# Mg⁺ 3d–4f in the Coulomb approximation: what happens to the line when a level moves?

## Question

I am modelling Mg⁺ as one electron outside a closed core of charge $z=2$, starting from hydrogenic 3d and 4f levels. In the Bates–Damgaard approximation the dipole integral is fixed by $z$ and the two binding energies. How do this integral, the oscillator strength and the 4f → 3d decay rate respond if I

(a) raise the core charge, (b) lower the 3d level, (c) lower the 4f level, (d) give both the same quantum defect, or (e) push the f level upward?

I would like to predict the signs and rough sizes before evaluating any sum.

## Answer

A small lowering of 3d reduces the dipole integral and the oscillator strength but speeds up the decay. A small lowering of 4f increases all three. Raising the f level takes the dipole integral through a zero, at which the line vanishes.

### The formula

Use atomic units, a fixed nucleus and no spin–orbit coupling. Write each binding energy as $z^2/(2\nu^2)$, with $\nu_d=3-\delta_d$ for $l=2$ and $\nu_f=4-\delta_f$ for $l=3$. The quantum defects $\delta$ below are assumed values, so the results belong to the model ion.

Outside the core the radial function obeys

$$\frac{d^2P}{dr^2}+\left[\frac{2z}{r}-\frac{l(l+1)}{r^2}-\frac{z^2}{\nu^2}\right]P=0 .$$

The approximation has three premises. The decaying solution, a Whittaker function, stands for $P$ throughout the dipole integral. It carries the hydrogenic normalisation continued to non-integer $\nu>l$:

$$P=\sqrt z\,N\,W_{\nu,l+1/2}(x),\qquad x=\frac{2zr}{\nu},\qquad N=\left[\nu^2\,\Gamma(\nu+l+1)\,\Gamma(\nu-l)\right]^{-1/2}.$$

Finally, its asymptotic series is truncated. Substitution in the radial equation gives that series, with $P$ positive at large $r$:

$$W\sim e^{-x/2}\sum_{p\ge0}a_p\,x^{\nu-p},\qquad a_0=1,\qquad a_p=\frac{(l+p-\nu)(l+\nu+1-p)}{p}\,a_{p-1}.$$

Each product of a d term and an f term integrates to a gamma function. With $\beta=1/\nu_d+1/\nu_f$ and $u=2/(\nu\beta)$ for each level,

$$R=\int_0^\infty P_dP_f\,r\,dr=\frac{F}{z},$$

$$F=\frac{N_dN_f}{\beta^2}\sum_{p+q\le K}a_p^{d}\,a_q^{f}\,u_d^{\nu_d-p}\,u_f^{\nu_f-q}\;\Gamma(\nu_d+\nu_f+2-p-q).$$

The term $(p,q)$ contains $r^{\nu_d+\nu_f+1-p-q}$, whose integral diverges at the origin once the exponent reaches $-1$. I take $K=7$, which keeps every exponent positive for $\nu_d+\nu_f>6$.

With the angular factors $3/5$ for absorption and $3/7$ for emission, the electric-dipole oscillator strength and decay rate are

$$f_{\rm abs}=\frac25\,\omega R^2,\qquad A=\frac47\,\alpha^3\omega^3R^2,\qquad \omega=\frac{z^2}{2}\left(\frac1{\nu_d^2}-\frac1{\nu_f^2}\right),$$

where $\alpha$ is the fine-structure constant. At zero defects each series has a single term. Then $F$ = 10.23, and for $z$ = 2 we get $R$ = 5.12 bohr, $f_{\rm abs}$ = 1.02 and $A$ = 2.21 × 10⁸ s⁻¹. All changes are measured from this starting point.

### Predictions by reasoning

**(a) Core charge.** $F$ does not contain $z$. At fixed $\nu_d$ and $\nu_f$, therefore, $R\propto1/z$ and $\omega\propto z^2$. The oscillator strength stays the same and $A\propto z^4$.

**(b) Lower 3d.** The hydrogenic mean radius $[3\nu^2-l(l+1)]/(2z)$ is $21/(2z)$ for 3d and $18/z$ for 4f. Tighter binding pulls the inner orbital away from its partner, so $R$ should fall.

For an estimate, dilate the two normalised hydrogenic orbitals by factors $\lambda_d$ and $\lambda_f$:

$$R\propto\lambda_d^{-7/2}\lambda_f^{-9/2}\left(\frac1{3\lambda_d}+\frac1{4\lambda_f}\right)^{-9},\qquad \Delta\ln R\simeq\frac{23}{14}\ln\lambda_d-\frac9{14}\ln\lambda_f .$$

Matching the mean radius gives $\ln\lambda_d\simeq-\tfrac67\delta_d$, so the estimated slope of $\ln R$ against $\delta_d$ is −1.41. The slope of $\ln\omega$ is $+32/21$. One power of $\omega$ cannot make up for the loss in $R^2$, but three powers can. Thus $f_{\rm abs}$ should fall and $A$ should rise.

**(c) Lower 4f.** The outer orbital now moves toward its partner, so $R$ should rise. The dilation, with $\ln\lambda_f\simeq-\tfrac23\delta_f$, suggests a slope of $3/7$.

A second estimate allows the orbital to change shape. At $\nu_f=5$ it becomes the hydrogenic 5f function, $W=e^{-x/2}(x^5-8x^4)$, with a node at $r=20/z$. The 3d orbital overlaps its negative inner lobe, and $F$ = −3.32. The chord between $\nu_f=4$ and $5$ gives a slope of 1.32 for $\ln R$ against $\delta_f$. The slope of $\ln\omega$ is $-9/14$, so the chord predicts that both $f_{\rm abs}$ and $A$ rise.

**(d) Equal defects.** The estimate in (b) and the chord nearly cancel. $R$ should change little, while $f_{\rm abs}$ and $A$ should rise with $\omega$.

**(e) Raise the f level.** At fixed $K$, $F$ is continuous and changes sign between $\nu_f=4$ and $5$, so it has a zero there. The chord places it at $\nu_f$ ≈ 4.76.

### Calculation

Both levels have $\nu=n-\delta$ with $n=l+1$. To first order in $\delta$ the recurrence gives

$$a_p\simeq\delta\,\frac{(2n-1)!}{p\,(2n-1-p)!},\qquad 1\le p\le2n-1,$$

and the later coefficients are of second order. Hence $K=7$ includes every first-order term. Differentiating the $p=q=0$ term and adding these corrections gives the slope at zero defects:

$$s=\frac{\partial\ln F}{\partial\delta}=1+\frac1n-\frac{9}{n^2\beta}-\ln u+\frac{H_{2n-1}}{2}-H_8+\sum_{p=1}^{2n-1}\frac{(2n-1)!\,(8-p)!}{p\,(2n-1-p)!\;8!\;u^{p}} .$$

Here $H_k=1+\tfrac12+\dots+\tfrac1k$ and $\beta=7/12$, with $u=8/7$ for 3d and $u=6/7$ for 4f.

The results are $s_d$ = −1.35 and $s_f$ = 1.43. The dilation estimate for 3d and the chord for 4f are each within a tenth of these values. The dilation estimate for 4f is too small. To first order a dilation multiplies $P$ by a factor linear in $r$, whereas a defect adds positive inverse powers of $r$, which lift the inner flank where the 3d orbital lies.

The table gives percentage changes for the assumed defects 0.02 and 0.10. The first numerical column is the linear prediction $s_d\delta_d+s_f\delta_f$; the others use the double sum.

| Change | $R$, linear | $R$ | $f_{\rm abs}$ | $A$ |
|---|---|---|---|---|
| (a) $z$ from 2 to 3 | – | -33.3 | 0 | 406 |
| (b) $\delta_d$ = 0.02 | -2.7 | -2.7 | -2.4 | 3.7 |
| (b) $\delta_d$ = 0.10 | -13.5 | -13.6 | -13.3 | 16.7 |
| (c) $\delta_f$ = 0.02 | 2.9 | 2.8 | 4.3 | 1.6 |
| (c) $\delta_f$ = 0.10 | 14.3 | 12.8 | 18.8 | 3.5 |
| (d) both 0.02 | 0.2 | 0.2 | 2.2 | 5.9 |

The signs are those predicted.

### Which signs depend on the truncation?

For non-integer $\nu$, $W$ grows as $r^{-l}$ at the origin. If one level is hydrogenic, the untruncated integral still converges, and it follows from the Laplace transform

$$\int_0^\infty x^{m-1}e^{-(c-1/2)x}\,W_{\nu,l+1/2}(x)\,dx=\frac{\Gamma(m+l+1)\,\Gamma(m-l)}{\Gamma(m-\nu+1)\,c^{\,m+l+1}}\;{}_2F_1\!\left(m+l+1,\,l+1-\nu;\,m-\nu+1;\,1-\frac1c\right),$$

valid for $m>l$ and $c>0$. Case (b) has $m=6$, $c=\tfrac12+\nu_d/8$, and case (c) has $m=5$, $c=\tfrac12+\nu_f/6$. At a defect of 0.10 the double sum differs from the untruncated integral by a fraction 9 × 10⁻⁷ in (b) and 2 × 10⁻⁴ in (c).

In case (d) the untruncated integrand grows as $r^{-4}$, so the cut is part of the definition of $R$. Taking $K=5$ leaves $s_d$ unchanged and lowers $s_f$ to 1.27. The first-order signs in (b) and (c) survive, but $s_d+s_f$ changes from 0.077 to −0.081. With either cut the two effects nearly cancel, and the sign of the small remainder in $R$ is set by the cut.

### The zero

For (e), with $\nu_d=3$, the double sum vanishes at $\nu_f$ = 4.60, and the untruncated integral vanishes at 4.59. Lowering the d level to $\nu_d$ = 2.90 moves the zero of the sum to $\nu_f$ = 4.51. The corresponding differences $\nu_f-\nu_d$ are 1.60 and 1.61, so for this small shift the zero stays at nearly the same difference. At the zero, $f_{\rm abs}$ and $A$ vanish together.

The dipole integral falls through zero as the f level rises, at $\nu_f$ = 4.60 for $\nu_d=3$, earlier than the 4.76 predicted by the chord between the hydrogenic 4f and 5f values. The curves show $R$ against $\nu_f$ from the double sum with $K=7$ and $z$ = 2, for $\nu_d=3$ and for the lowered d level, $\nu_d$ = 2.90, whose zero lies at 4.51.

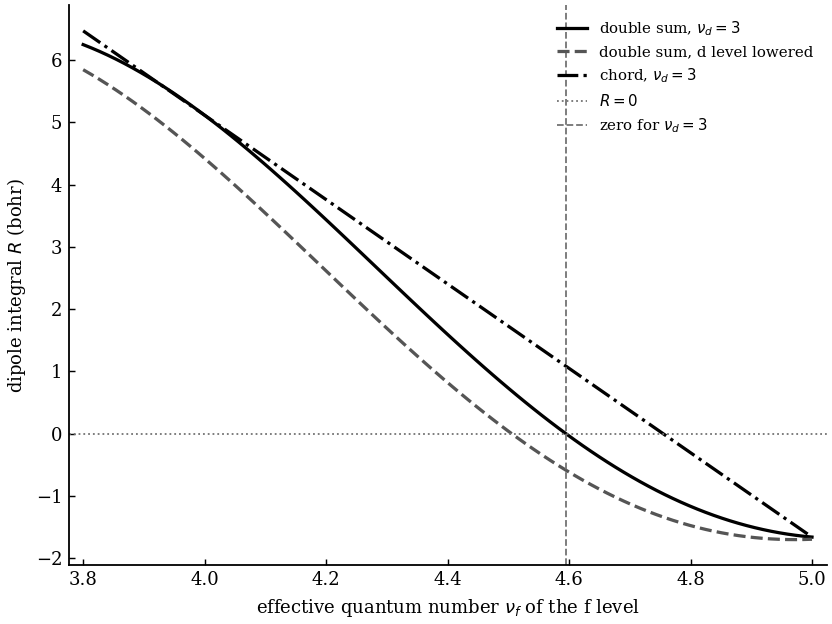

